Dear colleague,

Oxygen atoms that land in pairs and cannot move leave gaps that no later molecule can use. Four sites suffice to show this in closed form, and their solution extends to the infinite row.

I model one trough of your Cu(110) surface as a row of $N$ equivalent sites with open ends, empty at $t=0$ and independent of the other troughs. An O$_2$ molecule fills two adjacent empty sites with one atom each, at a constant rate $k$ per empty pair, whatever the occupation of the other sites. Low temperature enters as the premise that the atoms neither hop nor desorb and that the row keeps its structure. The coverage $\theta$ is the mean number of atoms per site, and I abbreviate
\begin{equation}
x=e^{-kt},\qquad u=1-x .
\end{equation}

\textbf{Four sites.} Two sites fill completely, and three keep one vacancy because their number is odd. Four is thus the shortest row that can be filled but may fail to be. It is either empty (probability $p_0$), occupied on the middle pair ($p_M$), occupied on one of the two end pairs ($p_E$), or full ($p_F$). The empty row offers three pairs, an end-occupied row one, and a middle-occupied row none, so
\begin{equation}
\begin{aligned}
\dot p_0&=-3kp_0, & \dot p_M&=kp_0,\\
\dot p_E&=2kp_0-kp_E, & \dot p_F&=kp_E .
\end{aligned}
\end{equation}
Integrating in turn from $p_0(0)=1$ gives
\begin{equation}
p_0=x^3,\quad p_M=\frac{1-x^3}{3},\quad p_E=x-x^3,\quad p_F=\frac23-x+\frac{x^3}{3}.
\end{equation}
The coverage is
\begin{equation}\label{four}
\theta_4=\frac{p_M+p_E}{2}+p_F=\frac56-\frac{x}{2}-\frac{x^3}{3}.
\end{equation}
It saturates at $5/6$: in one row out of three, the first molecule takes the middle pair and strands both end sites.

\textbf{Any length.} Give each pair an independent, exponentially distributed time of first attempt, so that $u$ is the probability that it has been tried by time $t$. An attempt succeeds if both sites are empty. Later attempts change nothing, since a blocked pair stays blocked.

Let $q_n(u)$ be the probability that the end site of an $n$-site row is empty. This site fills during $du$ if its pair is first tried then and its neighbour is still empty. Until that attempt, the neighbour behaves as the end site of a row of $n-1$ sites. Hence $dq_n/du=-q_{n-1}$, with $q_1=1$ and $q_n(0)=1$, and
\begin{equation}
q_n=\sum_{j=0}^{n-1}\frac{(-u)^j}{j!}.
\end{equation}
As long as site $i$ is empty, the parts to its left and right evolve independently. It is therefore empty when it has survived as the end site of both subrows, $1,\dots,i$ and $i,\dots,N$. These share no pair, so the probabilities multiply:
\begin{equation}\label{general}
\theta_N=1-\frac1N\sum_{i=1}^{N}q_i\,q_{N+1-i}.
\end{equation}
For $N=4$ this is $1-(q_4+q_2q_3)/2=3u/2-u^2+u^3/3$, which is Eq.~\eqref{four} again. The four-site solution is built from truncated series of $e^{-u}$. For $N\to\infty$ both factors in Eq.~\eqref{general} tend to $e^{-u}$, except on a vanishing fraction of sites near the ends, and
\begin{equation}\label{infinite}
\theta_\infty=1-\exp\left[-2\left(1-e^{-kt}\right)\right].
\end{equation}
The infinite row jams at $\theta_J=1-e^{-2}=0.865$. The four-site limit, 0.833, lies 0.031 below it.

\textbf{Mean field.} The infinite row has one pair per site, and each adsorption adds two atoms, so $\dot\theta=2kP_2$, where $P_2$ is the probability that a pair is empty. Mean-field kinetics treats the sites as independent, $P_2=(1-\theta)^2$, which gives
\begin{equation}
\theta_{\mathrm{MF}}=\frac{2kt}{1+2kt}\longrightarrow 1 .
\end{equation}
In the model itself, a pair is empty when it has not been tried and each of its sites has survived as the end of its own half-row:
\begin{equation}\label{pair}
P_2=x\,e^{-2u},\qquad \frac{P_2}{(1-\theta_\infty)^2}=(1-u)\,e^{2u}.
\end{equation}
This ratio starts as $1+u$, so mean field initially underestimates the uptake. At long times it falls to zero: vacancies remain, but no two are adjacent.

For an assumed rate $k=0.01\ \mathrm{s}^{-1}$ the model gives these coverages:
\begin{center}
\begin{tabular}{ccccc}
$kt$ & $t$ (s) & $\theta_4$ & $\theta_\infty$ & $\theta_{\mathrm{MF}}$\\
\hline
1/2 & 50 & 0.456 & 0.545 & 0.500\\
1 & 100 & 0.633 & 0.718 & 0.667\\
2 & 200 & 0.765 & 0.823 & 0.800\\
5 & 500 & 0.830 & 0.863 & 0.909\\
$\infty$ & $\infty$ & 0.833 & 0.865 & 1
\end{tabular}
\end{center}
The mean-field curve overtakes $\theta_\infty$ at $kt=2.75$.

Treating the sites as independent first underestimates the uptake and then misses the jamming, as the three coverages show when plotted against $kt$, a form that holds for any $k$. Beyond the crossing, $\theta_{\mathrm{MF}}$ keeps rising towards 1, while the infinite row levels off at $\theta_J=0.865$. The four-site row stays below the infinite one but saturates in the same way, at 0.833.

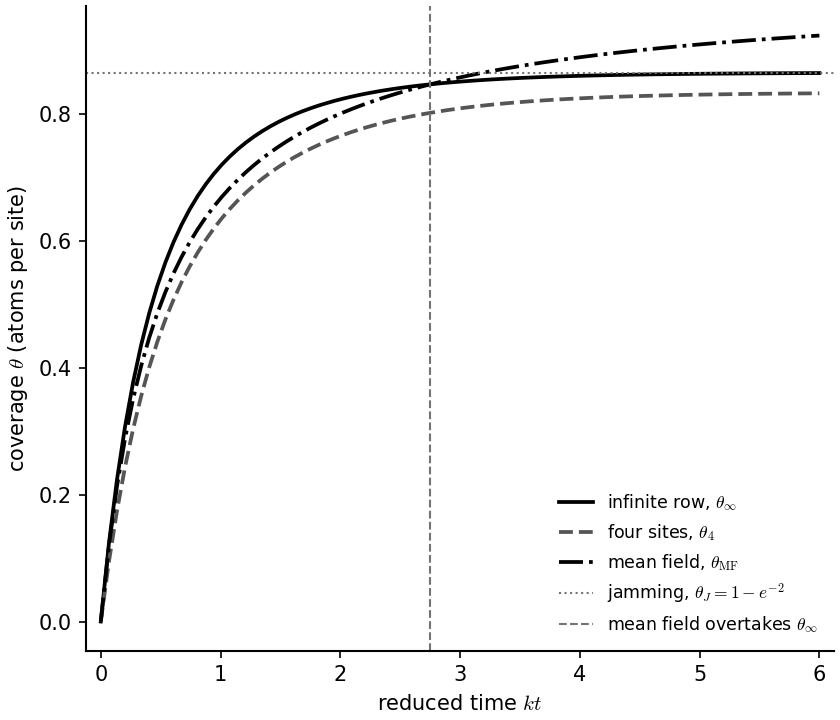

\textbf{What you can test.} Two predictions for the infinite row are independent of $k$. First, at constant flux the sticking probability relative to the clean row is $S/S_0=P_2$. Eliminating time between Eqs.~\eqref{infinite} and \eqref{pair} gives
\begin{equation}
\frac{S}{S_0}=(1-\theta)\left[1+\tfrac12\ln(1-\theta)\right],\qquad 0\le\theta\le\theta_J .
\end{equation}
At half coverage this is 0.327, against $1/4$ in mean field, and it vanishes at $\theta_J$. Second, the jammed row has isolated vacancies on a fraction $e^{-2}=0.135$ of its sites. Each vacancy ends one unbroken run of oxygen atoms, so the runs you would count have a mean length of $\theta_J/(1-\theta_J)=e^2-1=6.39$ atoms.